Dear colleague,

A glass with valence-alternation pairs can hold many defects and yet show few unpaired spins, and its Fermi level can resist doping. Both effects follow from counting the states of one centre. The problems below build that count step by step, and the last one turns it into numbers for your As₂Se₃ film.

The conventions are these. A centre D has one localised orbital that holds n = 0, 1 or 2 electrons. The three charge states are D⁺, D⁰ and D⁻, with charges +e, 0 and −e. A valence-alternation pair is one D⁺ together with one D⁻. Energies are electron energies, counted from that of D⁺:

  D⁺: 0    D⁰: E₀    D⁻: 2E₀ + U

The correlation energy U is thus the extra cost of the second electron. D⁰ carries one spin ½ and has two states of equal energy, since no magnetic field is applied. D⁺ and D⁻ have paired spins and one electronic state each. All N centres per volume share the same E₀ and U, do not interact, and are in thermal equilibrium at temperature T. The Fermi level μ is the chemical potential of the electrons, and k is Boltzmann's constant.

PROBLEM 1. How can U be negative?

Two electrons in one orbital repel each other with an energy U_c > 0. Let the orbital also couple to one local displacement q of the atoms, with spring constant κ > 0, mass m, momentum p and coupling λ. For n electrons the energy is

  H(n) = nε + U_c n(n − 1)/2 + p²/(2m) + κq²/2 − λnq.

Find E₀ and U, and the condition for U < 0.

Solution. Complete the square in q:

  κq²/2 − λnq = (κ/2)(q − nλ/κ)² − n²λ²/(2κ).

The electrons shift the rest position of the oscillator to nλ/κ and leave its frequency √(κ/m) unchanged. The vibrational levels therefore have the same spacing in all three charge states, and their partition function is a common factor that cancels from every ratio of populations. What remains is the electronic energy with relaxation. With W = λ²/(2κ) it is

  E(n) = nε + U_c n(n − 1)/2 − n²W.

One electron gives E₀ = ε − W. Two electrons give E(2) = 2ε + U_c − 4W. Hence

  U = E(2) − 2E₀ = U_c − 2W.

The relaxation energy grows as n², so the second electron gains more from it than the first. U is negative when 2W > U_c. From here on U = −|U| with |U| > 0, unless a positive U is named for comparison.

PROBLEM 2. Which charge state wins at zero temperature?

Let the centres exchange electrons with a reservoir at Fermi level μ. Find the stable charge state for each μ, and the energy released when two D⁰ turn into a pair.

Solution. At T = 0 a centre takes the state with the lowest value of Ω(n) = E(n) − μn:

  Ω(0) = 0
  Ω(1) = E₀ − μ
  Ω(2) = 2(E₀ − μ) − |U|

The mean of the first and the last is

  [Ω(0) + Ω(2)]/2 = Ω(1) − |U|/2.

The lower of the two cannot exceed their mean, so for every μ at least one charged state lies at least |U|/2 below D⁰. The neutral centre is never the ground state. The two charged states cross where Ω(2) = 0, which is at

  μ* = E₀ − |U|/2.

Below μ* all centres are D⁺, and above it all are D⁻. A mixture of the two, with a mean electron number strictly between 0 and 2, requires μ = μ* at T = 0.

For the reaction 2D⁰ → D⁺ + D⁻ the number of electrons stays the same, and the energy changes by

  0 + (2E₀ − |U|) − 2E₀ = −|U|.

Making a pair releases |U|. Conversely, |U| is the price of two unpaired spins, so each spin costs |U|/2.

PROBLEM 3. What are the populations at finite temperature?

Find the fractions f₊, f₀ and f₋ of centres in the states D⁺, D⁰ and D⁻.

Solution. Each state has the weight exp[−Ω(n)/(kT)], and D⁰ counts twice for its two spin directions. Measure the Fermi level from the crossing point and introduce two pure numbers:

  y = (μ − μ*)/(kT),    r = exp[−|U|/(2kT)].

Since E₀ − μ = |U|/2 − kT y, the weights are

  D⁺: 1    D⁰: 2r exp(y)    D⁻: exp(2y).

Divide all three by exp(y). They become exp(−y), 2r and exp(y), with the sum 2(cosh y + r). The fractions are

  f₊ = exp(−y) / [2(cosh y + r)]
  f₀ = r / (cosh y + r)
  f₋ = exp(y) / [2(cosh y + r)].

Two consequences will be needed. The mean charge of a centre, in units of e, is

  f₊ − f₋ = −sinh y / (cosh y + r),

and the populations obey a law of mass action from which the Fermi level has dropped out:

  f₀² / (f₊ f₋) = 4r² = 4 exp[−|U|/(kT)].

The derivation used the sign of U nowhere. For a positive U the same formulas hold with μ* = E₀ + U/2 and r = exp[U/(2kT)].

PROBLEM 4. Where is the Fermi level when D⁺ and D⁻ are equally dense, and how many centres carry a spin?

Suppose that the charges outside the centres, in the bands and on impurities, add up to zero. Find μ and f₀.

Solution. Neutrality of the whole glass then requires neutrality of the centres, f₊ = f₋. By the formulas of Problem 3 this means exp(−y) = exp(y), so y = 0 and

  μ = E₀ − |U|/2.

This holds at every temperature, because the symmetric weights exp(−y) and exp(y) contain no other term that could move the balance. With cosh 0 = 1 the neutral fraction is f₀ = r/(1 + r), or

  f₀ = 1 / {1 + exp[|U|/(2kT)]}.

The form resembles a Fermi function, but no factor of 2 from spin has been forgotten. D⁰ has two spin states, and there are also two charged states, D⁺ and D⁻, that compete with it on equal terms. The two factors cancel. If D⁰ were counted once, the exponential in the denominator would carry a factor 2.

Since each D⁰ has one unpaired spin, the spin density is

  n_s = N f₀,

and D⁺ and D⁻ each have the density N(1 − f₀)/2.

PROBLEM 5. Does the result need a reservoir?

Take M centres, cut off from all other electron states, that share M electrons. Find the fraction f of neutral centres for large M by minimising the free energy.

Solution. Let P centres be D⁺. Since there is one electron per centre on average, P others are D⁻, and M − 2P = fM are neutral. The number of arrangements, with two spin directions for each D⁰, is

  M! / [P! P! (M − 2P)!] × 2^(M − 2P).

Relative to M neutral centres the energy is −P|U|, with P = (1 − f)M/2. Stirling's formula for large M gives the free energy per centre

  F/M = −(1 − f)|U|/2 − kT { f ln 2 − f ln f − (1 − f) ln[(1 − f)/2] }.

Differentiate with respect to f. The constants −1 and +1 from the logarithmic terms cancel, and ln 2 + ln[(1 − f)/2] = ln(1 − f), so

  d(F/M)/df = |U|/2 − kT ln[(1 − f)/f].

The second derivative, kT[1/f + 1/(1 − f)], is positive, so the zero of the first derivative is a minimum. It lies at

  (1 − f)/f = exp[|U|/(2kT)],

which is the f₀ of Problem 4. The fraction therefore follows from the electron count alone, and a reservoir serves merely to define μ.

PROBLEM 6. How firmly is the Fermi level pinned?

Add singly ionised donors and acceptors. Let c be the density of donors minus that of acceptors, divided by N, with |c| < 1. The net charge of band carriers is left out of the balance. Find the shift of μ, and compare it with that for a positive U of the same size.

Solution. The centres must now carry the mean charge −c, so

  sinh y = c (cosh y + r).

Write c = tanh t. Multiplying by cosh t and collecting the terms in y on the left gives

  sinh(y − t) = r sinh t.

Since sinh t = c/√(1 − c²), the solution is

  μ − μ* = kT { artanh c + arsinh[ c r/√(1 − c²) ] }.

For negative U, r is less than 1. Replacing r by 1 makes the second term equal to artanh c, so the shift is bounded:

  |μ − μ*| ≤ 2kT artanh|c|.

At fixed c the bound goes to zero with T. This is the pinning: added electrons convert D⁺ into D⁻ two at a time, at a cost per electron that stays near μ* on the scale of kT.

For positive U, r = exp[U/(2kT)] grows without limit as T falls. Then arsinh z approaches ln(2z) for c > 0, and kT times this logarithm tends to U/2. The Fermi level moves to E₀ + U for c > 0 and, by the same argument with the sign reversed, to E₀ for c < 0. A small change of doping through c = 0 thus moves it by the whole of U. The sign of U, not the presence of many centres, decides whether μ is pinned near the middle.

Doping also affects the spins. Since f₀ = r/(cosh y + r) and cosh y ≥ 1, f₀ is largest at y = 0. Added charge of either sign lowers the spin density.

PROBLEM 7. What does a temperature scan of the spin density tell you?

You measure n_s(T) on a glass with equal D⁺ and D⁻ densities. Relate the slope of ln n_s against 1/(kT) to |U|, with N and |U| independent of temperature.

Solution. Put b = 1/(kT). From ln n_s = ln N − ln[1 + exp(b|U|/2)] it follows that

  d ln n_s / db = −(|U|/2) (1 − f₀).

When f₀ is much smaller than 1, the slope gives half the correlation energy, and you must double it to obtain |U|. The half has the meaning found in Problem 2: breaking up one pair costs |U| and yields two spins.

If N is known, a second plot removes the condition on f₀:

  ln[(N − n_s)/n_s] = |U|/(2kT).

Plotted against 1/T, this is a straight line through the origin. The zero intercept tests the counting of states. If D⁰ had g states in place of 2, the right-hand side would gain the constant −ln(g/2).

PROBLEM 8. What follows for the As₂Se₃ film?

Model the glass by the centres above, with an assumed |U| = 0.7 eV and an assumed density N = 10¹⁸ cm⁻³. The temperature is 300 K. The film is 1000 nm thick and has an area of 1 cm². Find the Fermi level, the spin density and the number of spins in the film. Then find the effect of an assumed doping c = 0.1, and that of heating to 400 K. The numbers belong to this model and are no measured properties of As₂Se₃.

Solution. The thermal energy is kT = 25.9 meV, so the exponent is |U|/(2kT) = 13.5. With equal D⁺ and D⁻ densities the Fermi level lies

  |U|/2 = 0.350 eV below E₀.

The paramagnetic fraction and the spin density are

  f₀ = 1/[1 + exp(|U|/(2kT))] = 1.32 × 10⁻⁶
  n_s = N f₀ = 1.32 × 10¹² cm⁻³.

D⁺ and D⁻ have a density of 5.00 × 10¹⁷ cm⁻³ each. The whole film contains 1.32 × 10⁸ unpaired spins, against 1.00 × 10¹⁴ centres. A spin-resonance signal from this film therefore counts the thermally broken pairs and says little about N unless |U| is known.

Now dope the film. The formula of Problem 6 gives a rise of the Fermi level by

  μ − μ* = 2.59 meV,

which is less than kT. For positive U of the same size, the same doping would raise μ by 311 meV above the middle level E₀ + U/2. In the negative-U film the doping lowers the spin density by 0.50 percent.

The Fermi-level shift μ − μ* is plotted against the doping c for both signs of U, with |U| = 0.7 eV and T = 300 K held fixed; for positive U, μ* stands for the middle level E₀ + U/2. For negative U the curve stays close to zero over the whole range shown, whereas for positive U it rises steeply through c = 0.

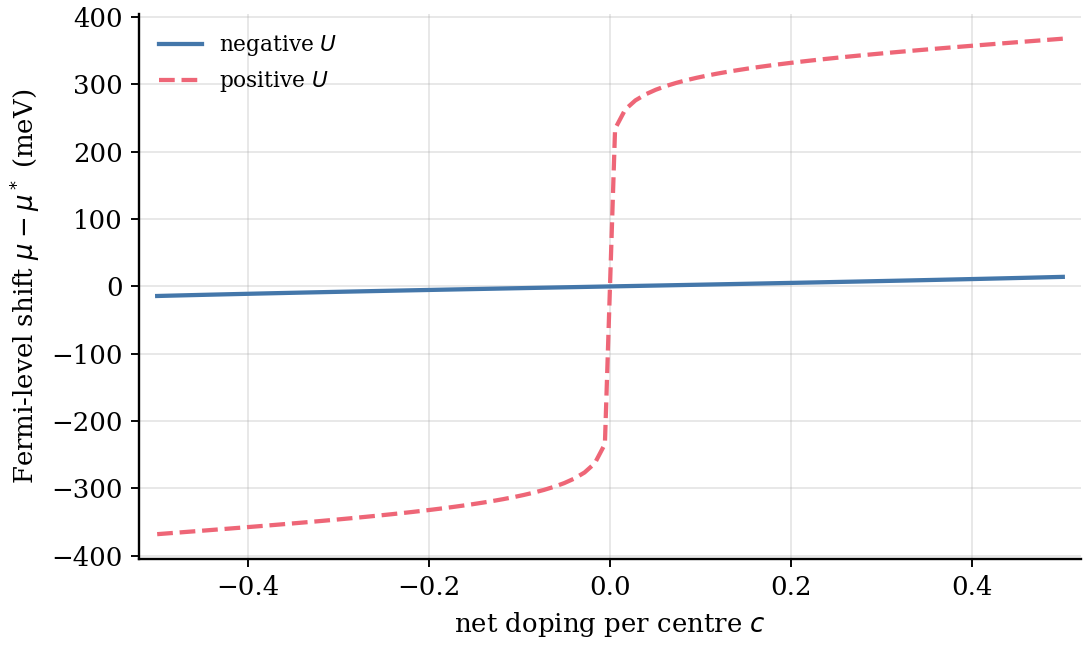

Finally heat the undoped film to 400 K. The Fermi level stays at E₀ − |U|/2, while the paramagnetic fraction rises to 3.89 × 10⁻⁵ and the spin density to 3.89 × 10¹³ cm⁻³. That is a factor of 29.5 over its value at 300 K. On cooling back in equilibrium, the D⁰ centres recombine into pairs and the extra spins vanish, with no change in the number of centres.